# Finding a charge from the ripples of a wave function

**Problem.** A spinless model particle in one dimension starts with no vector potential and the wave function $\psi = R(x)\,e^{ikx}$, where $R$ is a real Gaussian. A change of gauge by a function $\chi(x)$ then adds the vector potential $A'=\partial_x\chi$ and multiplies $\psi$ by $e^{iq\chi}$. Both the charge $q$ and the wave number $k$ are unknown. Find them from the curves, which are calculated from exact formulas in atomic units ($\hbar=e=1$).

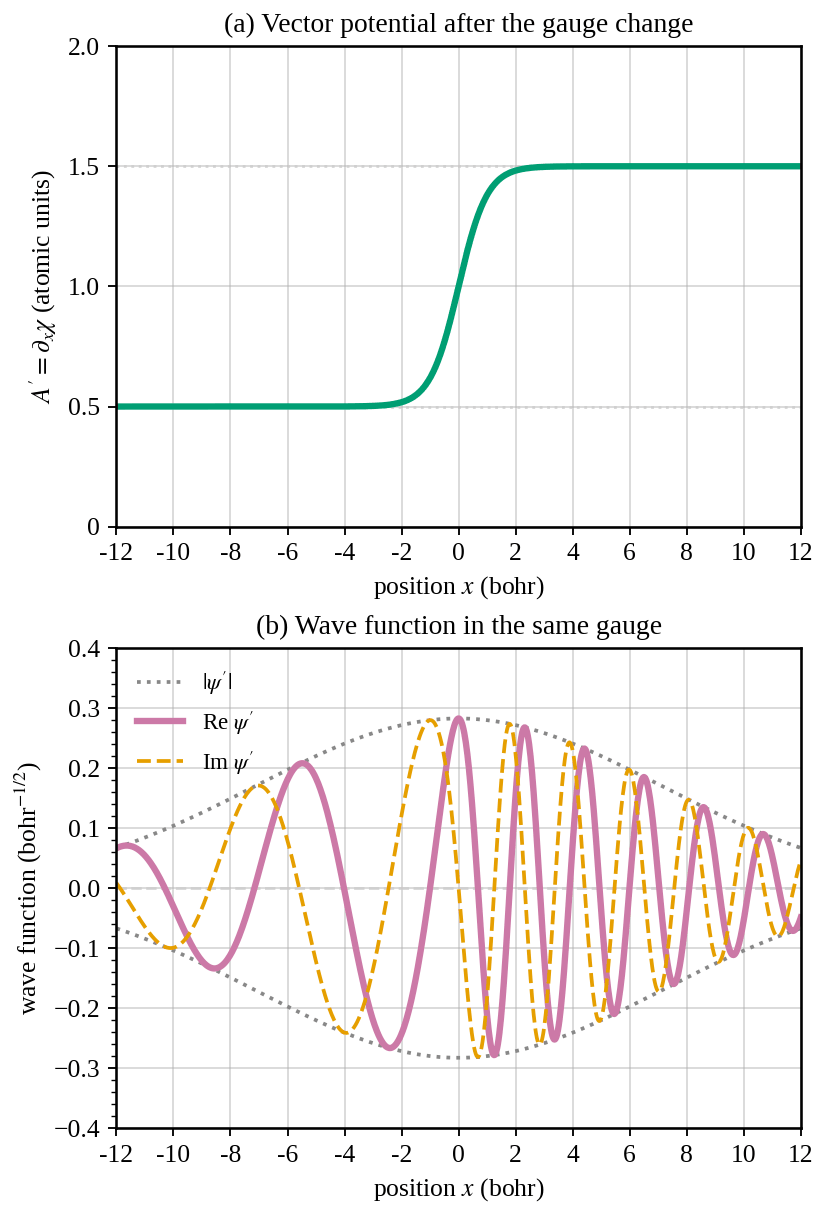

**Principle.** The phase of $\psi'$ has the local slope

$$s = k + qA'.$$

One plateau of $A'$ gives one equation for two unknowns. The two plateaus in (a) give enough.

**Size of the slopes.** On the right of (b), the pink crests near 2.3 and 8.6 bohr are three periods apart, so one period is 2.1 bohr and $|s| = 2\pi/2.1 \approx 3.0$. On the left, pink falls through zero near $-10.3$ and again near $-4.0$ bohr. That is one period of 6.3 bohr, so $|s|\approx 1.0$.

**Sign.** Start at the pink crest at $x=0$ and move right: the dashed orange curve dips below zero. The real part is at its maximum while the imaginary part is falling, so the phase decreases with $x$. The same order of the curves, orange crest a quarter period to the left of pink, holds on both sides. Hence $s\approx-1.0$ on the left and $-3.0$ on the right.

**Charge.** Subtracting the two equations removes $k$:

$$q=\frac{s_\text{right}-s_\text{left}}{A'_\text{right}-A'_\text{left}}.$$

The numerator is $-2.0$. Divide it by the height of the step in (a), and the result is $q\approx-2$, twice an electron's charge.

**Wave number.** Multiply this $q$by the height of either plateau. The product already accounts for the whole slope there, so $k\approx0$. The local velocity is $(s-qA')/m$, with $m$ the mass, and it vanishes on both plateaus: the tight ripples on the right carry no more motion than the wide ones on the left.